# Thermally smoothed ripples: margin comments on the flux and temperature law

**On what is claimed.** Ions arrive with flux $J$ (per unit area normal to the beam and unit time) at fixed energy and angle. For small slopes the height $h(x,t)$, counted outward, obeys

$$h_t=-v_0-S\,h_{xx}-B\,h_{xxxx},\qquad S=sJ>0 .$$

Here $v_0$ is the mean erosion speed, and $s$ is independent of $J$ and $T$. The wavelength $\lambda$ is that of the fastest-growing ripple. With thermal smoothing and a fixed density of mobile atoms,

$$\lambda_{th}\propto (JT)^{-1/2}\,e^{-E/(2kT)} .$$

At fixed $J$, $\ln(\lambda_{th}\sqrt T)$ against $1/T$ has slope $-E/(2k)$. If $J$ changes between runs, $\ln(\lambda_{th}\sqrt{JT})$ has that slope.

**On where the factor $1/T$ comes from.** The chemical potential is $\mu=-\gamma\Omega h_{xx}$, with isotropic surface energy $\gamma$ and atomic volume $\Omega$. Mobile atoms of areal density $N$ and diffusivity $D=D_0e^{-E/kT}$ carry the current $-(DN/kT)\,\mu_x$. Conservation of volume gives

$$B_{th}=\frac{D_0N\gamma\Omega^2}{kT}\,e^{-E/kT}.$$

The law takes $D_0$, $N$ and $\gamma$ as constants.

**On dimensional analysis.** $S$ has dimension length²/time and $B$ length⁴/time, so the one length they form is $\sqrt{B/S}$. Dimensions of $s$, $J$ and $B$ taken separately would leave the exponent of $J$ open; it is fixed because $J$ enters through the product $sJ$.

The number comes from the growth rate $r=Sq^2-Bq^4$ at wavenumber $q$. Setting $dr/dq=0$ gives $q^2=S/(2B)$, hence

$$\lambda=2\pi\sqrt{2B/S},\qquad r_{max}=S^2/(4B).$$

**On long and short ripples.** With $q_0=\sqrt{S/B}$, long ripples grow at $Sq^2[1-(q/q_0)^2]$ and short ones decay at $Bq^4[1-(q_0/q)^2]$. The crossover wavelength is $2\pi/q_0=\lambda/\sqrt2$.

**On leaving out $\sqrt T$.** Differentiation gives

$$\frac{d\ln\lambda_{th}}{d(1/T)}=-\frac{E-kT}{2k}.$$

A plot of $\ln\lambda_{th}$ alone therefore returns $E-kT$: for $kT\ll E$, a relative error of $-kT/E$. The formula peaks at $kT=E$. For $kT\gg E$ it becomes $\lambda_{th}\propto T^{-1/2}[1-E/(2kT)]$.

**On high flux and low temperature.** Add an ion-driven smoothing $\beta J$, with $\beta$ independent of $J$ and $T$. Then $B=B_{th}+\beta J$, and

$$\lambda^2=\lambda_{th}^2+\lambda_{ion}^2,\qquad \lambda_{ion}=2\pi\sqrt{2\beta/s},\qquad \rho=\frac{B_{th}}{\beta J}.$$

| Regime | Wavelength with leading correction |
|---|---|
| $\rho\gg1$: low flux | $\lambda_{th}[1+1/(2\rho)]$ |
| $\rho\ll1$: high flux | $\lambda_{ion}(1+\rho/2)$ |

The local flux exponent and the energy read from the slope of $\ln(\lambda\sqrt T)$ are

$$\frac{d\ln\lambda}{d\ln J}=-\frac{\rho}{2(1+\rho)},\qquad E_{app}=\frac{\rho E+kT}{1+\rho}.$$

**On the crossover.** At fixed $T$, $\rho=1$ at $J_c=B_{th}/\beta$. At fixed $J$, put $y=E/(kT)$:

$$y\,e^{-y}=\frac{\beta JE}{D_0N\gamma\Omega^2}.$$

If the right side is below $1/e$, there are two roots. The one with $y>1$ is the cold crossover $T_c$; below it ion smoothing prevails.

**On "ion-independent density".** Suppose instead that ions create the mobile atoms at a rate proportional to $J$, and that thermal supply is dropped. Loss at fixed sinks, at a rate proportional to $DN$, gives $DN\propto J$. Loss in pairs, at a rate proportional to $DN^2$, gives $DN\propto (JD)^{1/2}$. With $B=B_{th}$:

| Loss | Flux exponent of $\lambda$ | Slope of $\ln(\lambda\sqrt T)$ |
|---|---|---|
| Fixed sinks | $0$ | $0$ |
| Pairs | $-1/4$ | $-E/(4k)$ |

**On numbers.** Take a model semiconductor (001) surface under Xe⁺ of 1000 eV at $J=$ 10¹⁵ cm⁻² s⁻¹. All material parameters are assumed: $E=$ 1 eV, $D_0=$ 10⁻³ cm²/s, $N=$ 10¹⁴ cm⁻², $\gamma=$ 1 J/m², $\Omega=$ 0.02 nm³, $s=$ 0.02 nm⁴ and $\beta=$ 0.05 nm⁶.

| $T$ (K) | $\lambda_{th}$ (nm) | $\lambda$ (nm) | $\rho$ | $E_{app}$ (eV) |
|---|---|---|---|---|
| 523 | 22.5 | 26.5 | 2.56 | 0.732 |
| 573 | 56.5 | 58.3 | 16.2 | 0.945 |
| 623 | 122 | 123 | 75.7 | 0.988 |

The ion-smoothed limit is $\lambda_{ion}=$ 14.0 nm. The crossovers are $T_c=$ 501 K at the stated flux and $J_c=$ 1.62 × 10¹⁶ cm⁻² s⁻¹ at 573 K. All three rows lie above $T_c$, yet a line through the end values of $\ln(\lambda\sqrt T)$ returns 0.911 eV, below the assumed $E$.

$\lambda\sqrt T$ is plotted on a logarithmic scale against $1/T$ at $J=$ 10¹⁵ cm⁻² s⁻¹, with the assumed material parameters held fixed. The thermal law is a straight line; the full result follows it at high temperature and bends away on cooling, towards the ion-smoothed limit. The two limiting curves cross at $T_c=$ 501 K, but the bend already lowers the slope above that temperature.

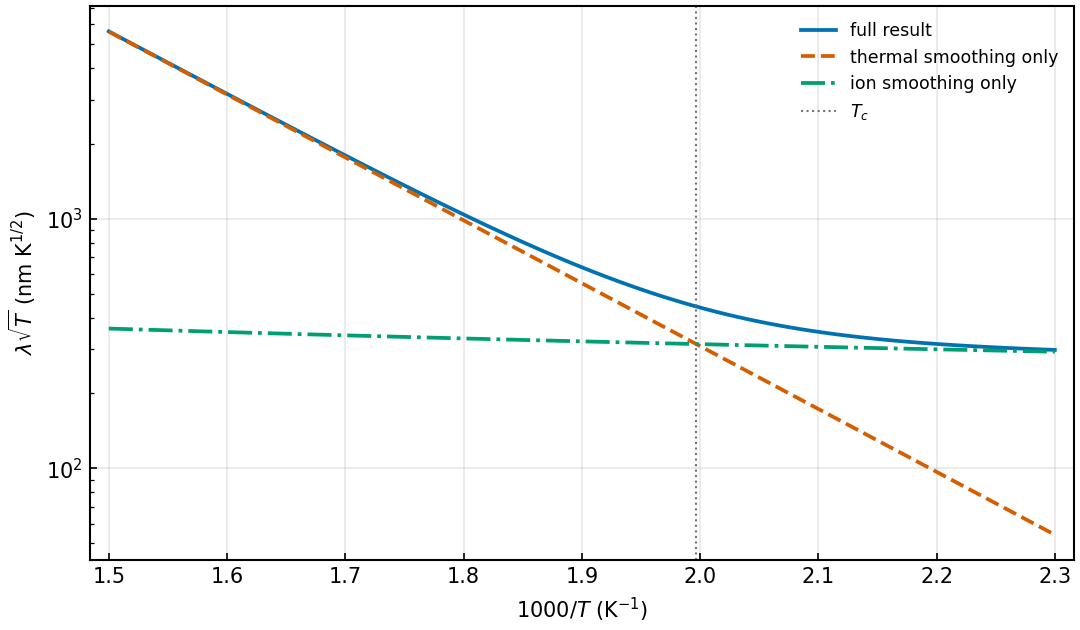

At 573 K, $\lambda_{th}$ rises by 1.68 % per kelvin, from $(E/kT-1)/(2T)$. The amplitude of the fastest ripple grows by a factor $e$ in $1/r_{max}=$ 860 s.